Equal potential steps at the boundary of a vertical string: problems and solutions

Premises and conventions

A polysilicon channel has a region at low potential beneath a select line and a boosted region at high potential beneath the data word lines. Their potential difference is D > 0. Dummy word lines lie between the select line and the first data word line.

• Beneath each gate the channel potential is flat. It changes in the gaps between neighbouring gates.
• All gaps have the same length ℓ, and the field within a gap is uniform.
• The step Vⱼ is the potential rise across gap j, counted from the low side to the high side. Steps satisfy Vⱼ ≥ 0 and V₁ + V₂ + … + Vₙ = D. Electrons gain energy when they cross a gap towards the high side.
• Electrons lose the energy gained in one gap before they enter the next, and every gap receives the same supply of electrons.
• The injection rate of a gap with field F is R₀ exp(−F₀/F), the lucky-electron form. It is adopted as a model law for every F > 0, with rate zero at F = 0. R₀ and F₀ are the same for all gaps.

Problem 1. Gaps and rate law

(a) How many gaps do two dummy word lines create between the select line and the first data word line?
(b) Write the injection rate of a gap as a function of its step V.
(c) Show that the rate rises strictly with V.

Solution 1

(a) The gates in order are select line, dummy 1, dummy 2, first data word line. Four gates in a row have three gaps between them, so n = 3. In general, k dummy lines give n = k + 1 gaps and k adjustable intermediate potentials.

(b) The field is F = V/ℓ. Hence F₀/F = F₀ℓ/V, and the rate is

R(V) = R₀ f(V), with f(V) = exp(−a/V) and a = F₀ℓ.

The parameter a is a voltage. As V falls to zero, f(V) tends to zero, so the convention f(0) = 0 makes f continuous.

(c) For V > 0 the chain rule gives

f′(V) = (a/V²) exp(−a/V) > 0.

Together with f(0) = 0 this makes f strictly increasing on V ≥ 0.

Problem 2. The largest rate

Show that, for every D > 0, the largest of the n injection rates is smallest when all steps equal D/n, and that no other division does as well. Give the minimum.

Solution 2

Let M be the largest step. If M were below D/n, every step would be below D/n and the steps would add up to less than D. This contradicts the fixed total, so

M ≥ D/n.

If M = D/n, no step exceeds D/n. A single step below D/n would then make the total less than D. Equality therefore requires Vⱼ = D/n in every gap.

Since f is strictly increasing, the largest rate belongs to the largest step and equals R₀ f(M). Thus

largest rate ≥ R₀ f(D/n) = R₀ exp(−na/D),

with equality for equal steps and for no other division. The argument used the monotonic rise of f and no property of its curvature, so it places no upper limit on D.

Problem 3. The curvature of the rate

The summed rate depends on how the slope f′ changes with V. Find f″(V) and the range of V in which f is strictly convex.

Solution 3

Differentiate f′(V) = aV⁻² exp(−a/V) by the product rule:

f″(V) = (−2a/V³ + a²/V⁴) exp(−a/V)
= [2a(a/2 − V)/V⁴] exp(−a/V).

The factors 2a/V⁴ and exp(−a/V) are positive, so the sign is that of a/2 − V:

f″ > 0 for 0 < V < a/2,
f″ = 0 at V = a/2,
f″ < 0 for V > a/2.

The function is strictly convex below a/2. In that range the slope f′ is greater at the larger of two steps. Moving a small voltage from the larger step to the smaller one then saves more rate in the first gap than it adds in the second.

Problem 4. The summed rate

Let the allowed steps satisfy 0 ≤ Vⱼ < a/2.

(a) Show that equal steps minimise the summed rate R₀[f(V₁) + … + f(Vₙ)].
(b) Find a condition on D alone which ensures that every division of D into non-negative steps is covered.

Solution 4

(a) Write m = D/n. As the mean of the allowed steps, m also lies below a/2, and it is positive. Taylor's theorem with integral remainder gives

f(V) − f(m) − f′(m)(V − m) = ∫ (V − t) f″(t) dt, taken from t = m to t = V.

For V > m the factor V − t is positive inside the interval, and so is f″; the integral is positive. For V < m the factor V − t is negative, but the integration runs downwards, which reverses the sign again; the integral is positive. The case V = 0 is included, because f, f′ and f″ all tend to zero there. Therefore

f(V) ≥ f(m) + f′(m)(V − m),

with equality at V = m alone.

Set V = Vⱼ and add the n inequalities. The linear terms add up to f′(m)(D − nm) = 0. What remains is

f(V₁) + … + f(Vₙ) ≥ n f(D/n) = n exp(−na/D).

Equality requires Vⱼ = m in every gap. Equal steps are thus the unique minimum, with summed rate nR₀ exp(−na/D).

(b) Non-negative steps with total D satisfy Vⱼ ≤ D. If D < a/2, every step lies below a/2, and part (a) covers all divisions. This condition is sufficient; the argument does not show it to be necessary.

Problem 5. Why the summed rate needs a condition

(a) Suppose D/n > a/2 with n ≥ 2. Show that equal steps no longer minimise the summed rate.
(b) For n = 2 and D = 2a, compare equal steps with the division in which one gap takes the whole difference.

Solution 5

(a) Start from equal steps m = D/n. Raise one step by δ and lower another by δ; the total stays D. The two affected gaps contribute

s(δ) = f(m + δ) + f(m − δ).

Here s′(0) = f′(m) − f′(m) = 0 and

s″(0) = 2f″(m) = 2[2a(a/2 − m)/m⁴] exp(−a/m).

For m > a/2 this is negative. A sufficiently small δ ≠ 0 then lowers the summed rate, so equal steps are not its minimum.

(b) Equal steps are V₁ = V₂ = a. In units of R₀:

Equal steps: largest rate exp(−1) = 0.368, summed rate 2 exp(−1) = 0.736.
One gap takes all: largest rate exp(−1/2) = 0.607, summed rate exp(−1/2) = 0.607.

The single large step has the smaller sum and the greater largest rate. The two criteria select different divisions here, while the result of Problem 2 remains intact.

Problem 6. Two dummy word lines sharing the difference

A model string has D = 8 V and two dummy word lines. Assume a gap length ℓ = 40 nm and a characteristic field F₀ = 0.6 V/nm.

(a) Find a and decide which criteria equal steps satisfy.
(b) Give the steps and the channel potentials, with the low region at zero.

Solution 6

(a) The voltage parameter is

a = F₀ℓ = 24 V, so a/2 = 12 V.

The total D lies below a/2. By Problem 4(b), every division into non-negative steps is covered. Equal steps therefore minimise both the largest rate and the summed rate in this model.

(b) Two dummy lines create three gaps, so the divisor is 3:

Vⱼ = D/3 = 2.67 V for j = 1, 2, 3.

The channel potentials are

beneath the select line: zero
beneath dummy 1: D/3 = 2.67 V
beneath dummy 2: D/3 + D/3 = 5.33 V
beneath the first data word line: D = 8 V

These are channel potentials, not gate voltages. The dummy gates have to be biased so that the channel beneath them takes these values.

Problem 7. The gain over uneven divisions

For the string of Problem 6, compare equal steps with

(i) steps of 2 V, 2 V and 4 V, the largest next to the data word line;
(ii) the whole difference in one gap and no step in the other two.

Solution 7

Insert the steps into f(V) = exp(−a/V). In units of R₀:

Equal steps: largest rate 1.23 × 10⁻⁴, summed rate 3.70 × 10⁻⁴.
Division (i): largest rate 0.00248, summed rate 0.00249.
Division (ii): largest rate 0.0498, summed rate 0.0498.

Relative to equal steps, division (i) multiplies the largest rate by

exp(3a/D − a/V₃) = 20.1

and the summed rate by 6.73. Division (ii) multiplies the largest rate by exp(2a/D) = 403 and the summed rate by exp(2a/D)/3 = 134.

R₀ cancels from these factors. They depend on the assumed F₀ and ℓ through a, and are results of the model.

Problem 8. An error in one dummy potential

In the string of Problem 6 the channel beneath dummy 1 lies δ = 0.2 V above its intended potential. The other potentials are correct. By what factors do the largest and the summed rate rise?

Solution 8

With m = D/3 the steps become

V₁ = m + δ, V₂ = m − δ, V₃ = m.

Divide each rate by the equal-step rate R₀ exp(−a/m):

gap 1: g = exp[a/m − a/(m + δ)] = exp{aδ/[m(m + δ)]}
gap 2: h = exp[a/m − a/(m − δ)] = exp{−aδ/[m(m − δ)]}
gap 3: 1

For 0 < δ < m, h < 1 < g. The largest rate therefore rises by the factor

g = 1.87.

The summed rate rises by the factor

(1 + g + h)/3 = 1.12.

Expansion for small δ shows how the two responses differ:

g = 1 + aδ/m² + …
(1 + g + h)/3 = 1 + 2a(a/2 − m)δ²/(3m⁴) + …

The largest rate responds in first order. In the sum the first-order changes of gaps 1 and 2 cancel, and the second-order term is positive because m < a/2.

The plot below shows both factors as functions of δ, with D = 8 V and a = 24 V held fixed. Both start at 1, but the largest rate climbs from the outset, while the summed rate starts with zero slope and stays below it.

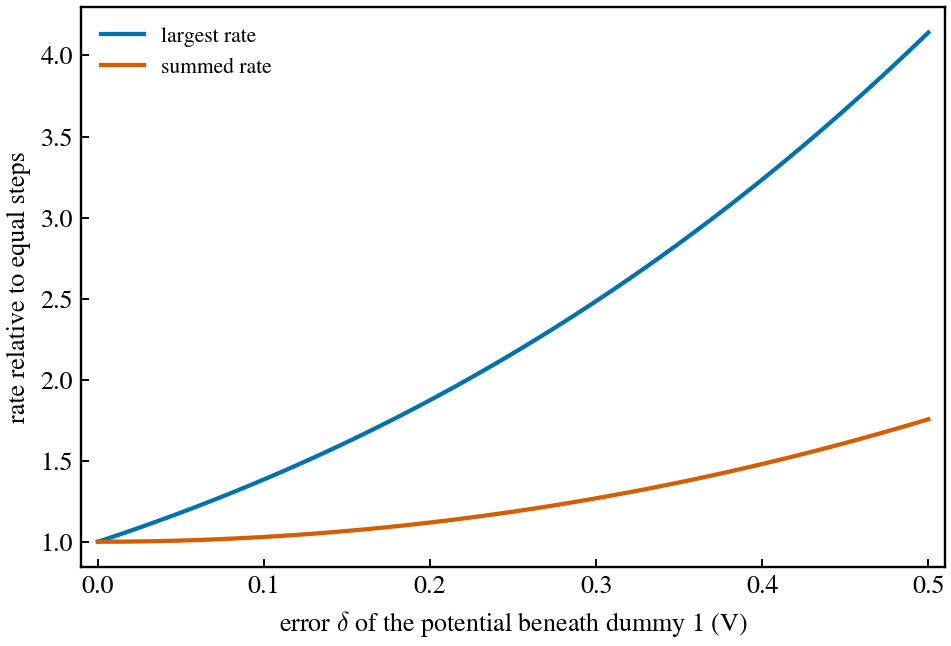

Final result: with two dummy word lines, the 8 V difference is divided into three channel steps of 2.67 V. Under the stated premises this division minimises the largest injection rate for any a > 0, and for the assumed a = 24 V it also minimises the summed rate.